# Fourth-power suppression of unwanted nuclei by etch-back

Let hemispherical nuclei form at a constant areal rate $J$ per growth cycle on a surface that should stay bare, and let each grow in radius by $g$ per cycle. If an isotropic etch removes a depth $r<gm$ after $m$ cycles, the unwanted volume per unit area is

$$h(r)=\frac{\pi J\,(gm-r)^4}{6g},\qquad \frac{h(r)}{h(0)}=\left(1-\frac{r}{gm}\right)^4 .$$

The derivation follows the radius of each nucleus, then sums over all times of formation. It also shows when this suppression is a gain in selectivity.

## Premises and conventions

The surface is a metal covered by a monolayer that blocks growth, and the nuclei are HfO$_2$. The top of the monolayer is taken as a flat base plane. Cycles are counted by a continuous, dimensionless variable $t$, with $0\le t\le m$. Thus $J$ has the unit of an inverse area, and $g$ and $r$ are lengths. The volume per unit area $h$ is a length: the mean thickness of the unwanted material.

1. **Formation.** Nuclei form with zero radius at a constant mean rate $J$. Their sites are independent and uniformly distributed over the plane.
2. **Growth.** The curved surface of a nucleus advances along its outward normal by $g$ per cycle, whatever its radius.
3. **Dilution.** Nuclei do not touch, so that each grows and etches as if it were alone.
4. **Etching.** The etch begins after the last growth cycle. It removes all material within a depth $r$ of the exposed curved surface, with the same $r$ for every nucleus. It doesn't act through the base, and no nuclei form during it.
5. **Averaging.** All densities and volumes are means per unit area.

## One nucleus

A nucleus formed at $t$ has grown for $m-t$ cycles. By premise 2 its radius at the end of growth is

$$R(t)=g(m-t).$$

To find its shape after etching, put the origin at the centre of its base. Consider a point $\mathbf p$ in the nucleus at distance $\rho=|\mathbf p|$ from the origin. For every point $\mathbf q$ on the curved surface, $|\mathbf q|=R$, and the triangle inequality gives

$$|\mathbf q-\mathbf p|\ \ge\ |\mathbf q|-|\mathbf p| = R-\rho .$$

Equality is reached where the ray from the origin through $\mathbf p$ meets the curved surface. The depth of $\mathbf p$ below the exposed surface is therefore $R-\rho$. Material survives if this depth exceeds $r$, that is, if $\rho<R-r$. What remains is a concentric hemisphere of radius $R-r$ if $R>r$, and nothing if $R\le r$.

The volume of a hemisphere of radius $a$ follows from shells of area $2\pi\rho^2$:

$$v(a)=\int_0^a 2\pi\rho^2\,d\rho=\frac{2\pi}{3}a^3 .$$

The nucleus formed at $t$ thus leaves the volume

$$v(t;r)=\frac{2\pi}{3}\,\bigl[\max\{g(m-t)-r,\;0\}\bigr]^3 .$$

The maximum matters. Without it, a nucleus that has vanished would enter the sum with a negative volume.

## Sum over all nuclei

In the interval $dt$, $J\,dt$ nuclei form per unit area. The mean remaining volume per unit area is

$$h(r)=\int_0^m J\,v(t;r)\,dt .$$

The integrand is nonzero if $g(m-t)>r$, or $t<m-r/g$. For $r<gm$ this limit lies within the growth period, so

$$h(r)=\frac{2\pi J}{3}\int_0^{m-r/g}\bigl[g(m-t)-r\bigr]^3dt .$$

Now take the remaining radius $\rho=g(m-t)-r$ as the variable. Then $dt=-d\rho/g$. The lower limit $t=0$ becomes $\rho=gm-r$, and the upper limit becomes $\rho=0$. Reversing the limits absorbs the minus sign:

$$h(r)=\frac{2\pi J}{3g}\int_0^{gm-r}\rho^3\,d\rho
=\frac{2\pi J}{3g}\,\frac{(gm-r)^4}{4}
=\frac{\pi J(gm-r)^4}{6g}.$$

At $r=0$ this becomes

$$h(0)=\frac{\pi J g^3m^4}{6}.$$

Division gives the surviving fraction, with $x=r/(gm)$:

$$f=\frac{h(r)}{h(0)}=(1-x)^4,\qquad 0\le x<1 .$$

For $x\ge1$ every nucleus has vanished and $f=0$. The rate $J$ cancels from $f$ but not from the remaining volume itself.

### Check by the exposed area

A further etch depth $dr$ removes the exposed curved area times $dr$. The change of variable above shows that the remaining nuclei have the constant density $J/g$ per unit radius between $0$ and $gm-r$. Their curved area per unit area of the plane is

$$A(r)=\int_0^{gm-r}2\pi\rho^2\,\frac{J}{g}\,d\rho=\frac{2\pi J(gm-r)^3}{3g}.$$

Differentiating the result for $h$ gives

$$\frac{dh}{dr}=-\frac{4\pi J(gm-r)^3}{6g}=-A(r),$$

as required. The nuclei that vanish during $dr$ add no separate term, since their volume tends to zero as they disappear.

## Origin of the fourth power

The constant density $J/g$ per unit radius gives the other measures of the unwanted deposit too. Write $D=gm-r$ for the largest remaining radius. The number of nuclei per unit area is

$$n=\int_0^D\frac{J}{g}\,d\rho=\frac{JD}{g},$$

and the fraction of the plane under their bases is

$$\theta=\int_0^D\pi\rho^2\,\frac{J}{g}\,d\rho=\frac{\pi JD^3}{3g}.$$

Etching therefore multiplies the number by $1-x$, the covered fraction by $(1-x)^3$ and the volume by $(1-x)^4$. Three powers in the volume come from the size of a nucleus, and one comes from the range of formation times that leave a survivor.

A change in the formation law can change the last power. If all nuclei form at $t=0$, they share the radius $gm$, and the surviving volume fraction is $(1-x)^3$. If the rate instead follows $J(t)=a\,t^q$ with constants $a>0$ and $q>-1$, the substitution $t=(D/g)u$ gives

$$h_q=\frac{2\pi a g^3}{3}\left(\frac{D}{g}\right)^{q+4}\int_0^1u^q(1-u)^3\,du .$$

The integral is the beta function $B(q+1,4)$, so

$$h_q=\frac{4\pi a g^3}{(q+1)(q+2)(q+3)(q+4)}\left(\frac{D}{g}\right)^{q+4}.$$

The surviving fraction is then $(1-x)^{q+4}$. For a blocking layer whose nucleation rate rises linearly from zero, $q=1$ and the exponent is five. For $q=0$ and $a=J$ the earlier result returns.

## Criterion for dilution

Premise 3 can be tested with the site statistics of premise 1. The largest nuclei have radius $gm$ at the end of growth. Such a nucleus touches one of radius $\rho$ if their centres are no farther apart than $gm+\rho$. Since sites are independent, the mean number of nuclei that it touches is

$$c=\int_0^{gm}\pi(gm+\rho)^2\,\frac{J}{g}\,d\rho
=\frac{\pi J}{3g}\bigl[(2gm)^3-(gm)^3\bigr]
=\frac{7\pi Jg^2m^3}{3}=7\theta_0,$$

where $\theta_0=\pi Jg^2m^3/3$ is the sum of the base areas per unit area before etching. A smaller nucleus has a smaller mean number of contacts. The probability of at least one contact can't exceed the mean number of contacts, so for a nucleus of any radius it is at most $7\theta_0$. Dilution thus means $7\theta_0\ll1$. The condition applies to the state before etching, when the nuclei are largest.

## Whole cycles instead of continuous formation

The continuous count can be compared with formation in bursts. Let $J$ nuclei per unit area form at the start of each cycle and grow by $g$ during that cycle. After $m$ cycles, with $m$ an integer, the radii are $g,2g,\dots,mg$. Let the etch depth be a whole number of growth increments, $r=pg$, and put $N=m-p$ with $N\ge1$. The remaining radii are $g,2g,\dots,Ng$, and

$$h_{\rm b}=\frac{2\pi Jg^3}{3}\sum_{k=1}^{N}k^3
=\frac{2\pi Jg^3}{3}\,\frac{N^2(N+1)^2}{4}
=\frac{\pi Jg^3}{6}N^2(N+1)^2 .$$

The surviving fraction is

$$f_{\rm b}=\left[\frac{N(N+1)}{m(m+1)}\right]^2
=(1-x)^4\left[\frac{1+1/N}{1+1/m}\right]^2 .$$

For $N<m$ the last factor exceeds one, so bursts leave a larger fraction than continuous formation. When $N$ and $m$ both grow without limit at fixed $x$, the factor tends to one and the fourth power is recovered.

## Consequence for selectivity

Selectivity also depends on the wanted film. Suppose that this film grows on a neighbouring surface from $t=0$ at the same rate $g$ per cycle, and loses a thickness $r_{\rm f}<gm$ during the etch. Its final thickness is $H=gm-r_{\rm f}$, and the ratio of unwanted to wanted mean thickness is

$$U=\frac{h(r)}{H}=\frac{\pi JD^4}{6gH}.$$

The fair comparison is with growth alone, stopped at the same film thickness $H$. That takes $H/g$ cycles and gives

$$U_0=\frac{1}{H}\,\frac{\pi JH^4}{6g}=\frac{\pi JH^3}{6g},
\qquad
\frac{U}{U_0}=\left(\frac{D}{H}\right)^4=\left(\frac{gm-r}{gm-r_{\rm f}}\right)^4 .$$

The etch improves selectivity at equal film thickness if $r_{\rm f}<r$, so that the nuclei lose more depth than the film. If both lose the same depth, $U=U_0$. The reason is visible in a single radius:

$$g(m-t)-r=g\left[\left(m-\frac{r}{g}\right)-t\right].$$

An etch of depth $r$ returns each surviving nucleus to its radius $r/g$ cycles earlier, and it erases the nuclei formed since then. The factor $(1-x)^4$ thus measures the cleaning of the unwanted surface. It becomes a gain in selectivity at fixed film thickness to the extent that the film is spared.

## Etch depth for a chosen residue

For a target fraction $f$ with $0<f<1$, the positive fourth root of $f=(1-x)^4$ gives

$$r=gm\left(1-f^{1/4}\right).$$

If each etch cycle removes a depth $e$, the required number of etch cycles is the smallest integer not below $r/e$.

## Numerical illustration: HfO$_2$ nuclei on a monolayer-covered metal

Consider a model process with $m$ = 50 growth cycles. The assumed parameters are a radial growth $g$ of 0.1 nm per cycle, a formation rate $J$ of 10⁸ cm$^{-2}$ per cycle and an etch depth $e$ of 0.15 nm per etch cycle. The results belong to this model.

The largest nuclei reach a radius $gm$ of 5 nm. The bound on the probability of contact is $7\theta_0$ = 0.00916, which supports the dilute treatment. After 20 etch cycles the removed depth $r$ is 3 nm, so $x$ = 0.600 and the largest remaining radius $D$ is 2 nm.

| Quantity | Before etching | After etching | Surviving fraction |
|---|---:|---:|---:|
| Nuclei per area (cm$^{-2}$) | 5.00 × 10⁹ | 2.00 × 10⁹ | 0.400 |
| Covered fraction | 0.00131 | 8.38 × 10⁻⁵ | 0.0640 |
| Mean thickness $h$ (nm) | 0.00327 | 8.38 × 10⁻⁵ | 0.0256 |

Formation in bursts would leave a volume fraction of 0.0271 instead of 0.0256.

To bring the volume fraction down to 0.001, continuous formation requires a depth of 4.11 nm. This takes 28 whole etch cycles, which leave a fraction of 6.55 × 10⁻⁴.

The etch depth $r$ is varied in the plot of the surviving fractions of number, covered area and volume, with $g$ = 0.1 nm per cycle and $m$ = 50 growth cycles held fixed. The volume falls fastest and reaches the target at $r$ = 4.11 nm. At that depth a fraction of 0.00562 of the covered area and 0.178 of the nuclei still remain.

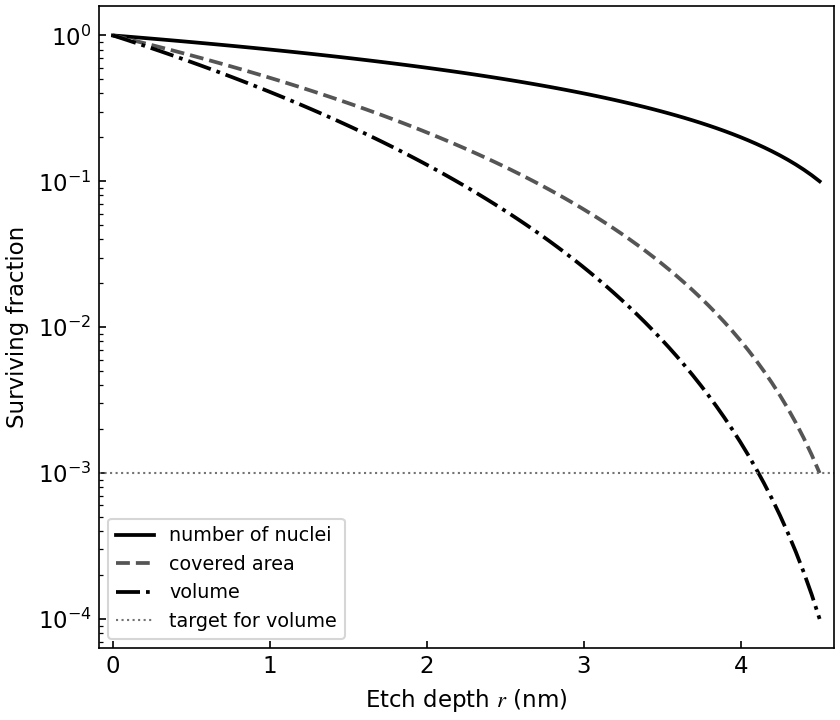

If a wanted HfO$_2$ film loses the same depth in the first case of 20 etch cycles, its thickness falls from 5 nm to 2 nm, and the ratio $U$ is 4.19 × 10⁻⁵. Growth alone for 20 cycles gives the same film thickness and the same ratio.